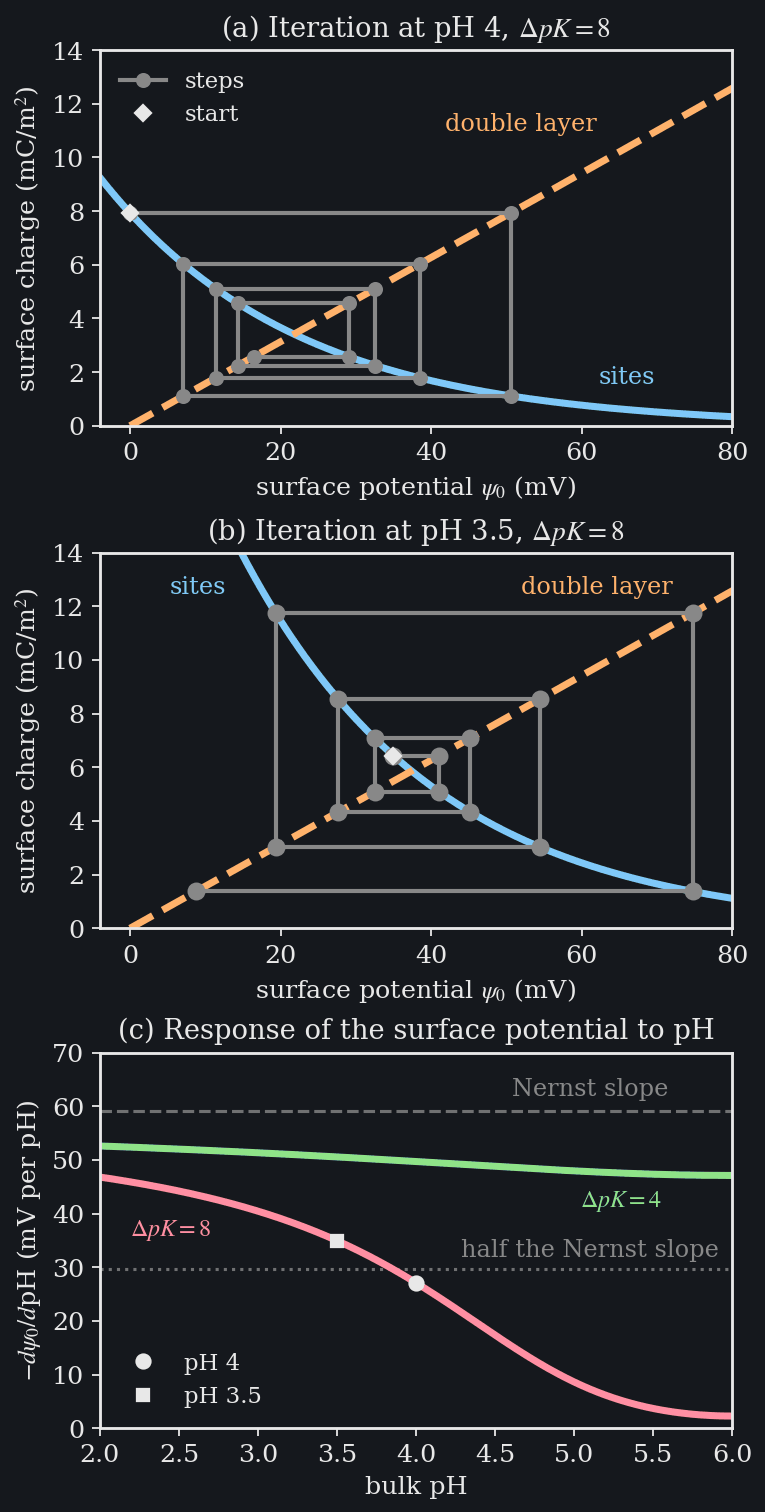

The grey paths solve the charge balance of a model oxide surface by repetition: take a potential, find the charge on the sites (blue), then find the potential at which the double layer balances that charge (orange). Below are the lengths of two horizontal grey segments in each panel, two rounds apart and near the crossing, read to about 1 mV.

| Panel | Earlier segment | Later segment | Factor per round, $R$ |
|---|---|---|---|
| (a) pH 4 | 18 mV, at 2.2 mC/m² | 13 mV, at 2.6 mC/m² | $\sqrt{13/18}\approx0.85$ |
| (b) pH 3.5 | 6 mV, at 6.4 mC/m² | 13 mV, at 7.1 mC/m² | $\sqrt{13/6}\approx1.5$ |

One path closes in and the other runs away. The factor also holds a physical quantity. Near the crossing, $R=C_p/C$, where $C_p$ is the steepness of the blue curve, taken positive, and $C$ that of the orange one.

The same two capacitances set how far the potential $\psi_0$ rises when the solution is made more acidic. To the sites, one pH unit is worth 59 mV, less whatever $\psi_0$ has already risen. With $s=-d\psi_0/d\mathrm{pH}$, charge balance reads $C_p(59-s)=Cs$, so

$$s=59\,\frac{R}{1+R}\ \text{mV per pH}.$$

For pH 4 this gives $59\times0.85/1.85\approx27$, with an uncertainty of about 1 from the reading. Compare it with the white circle in panel (c), then do the same for pH 3.5 and the square. The lengths of steps at one fixed pH have predicted the response to a change of pH.

At $R=1$ the formula gives half the Nernst slope. The pH at which the pink curve meets the dotted line is therefore where this iteration stops converging. The green curve, for proton constants closer together ($\Delta pK=4$), stays above that line throughout the range drawn: the surface with the more nearly Nernstian response defeats the simple iteration at every pH shown. Its charge balance still has a single solution; only this route to it is unstable.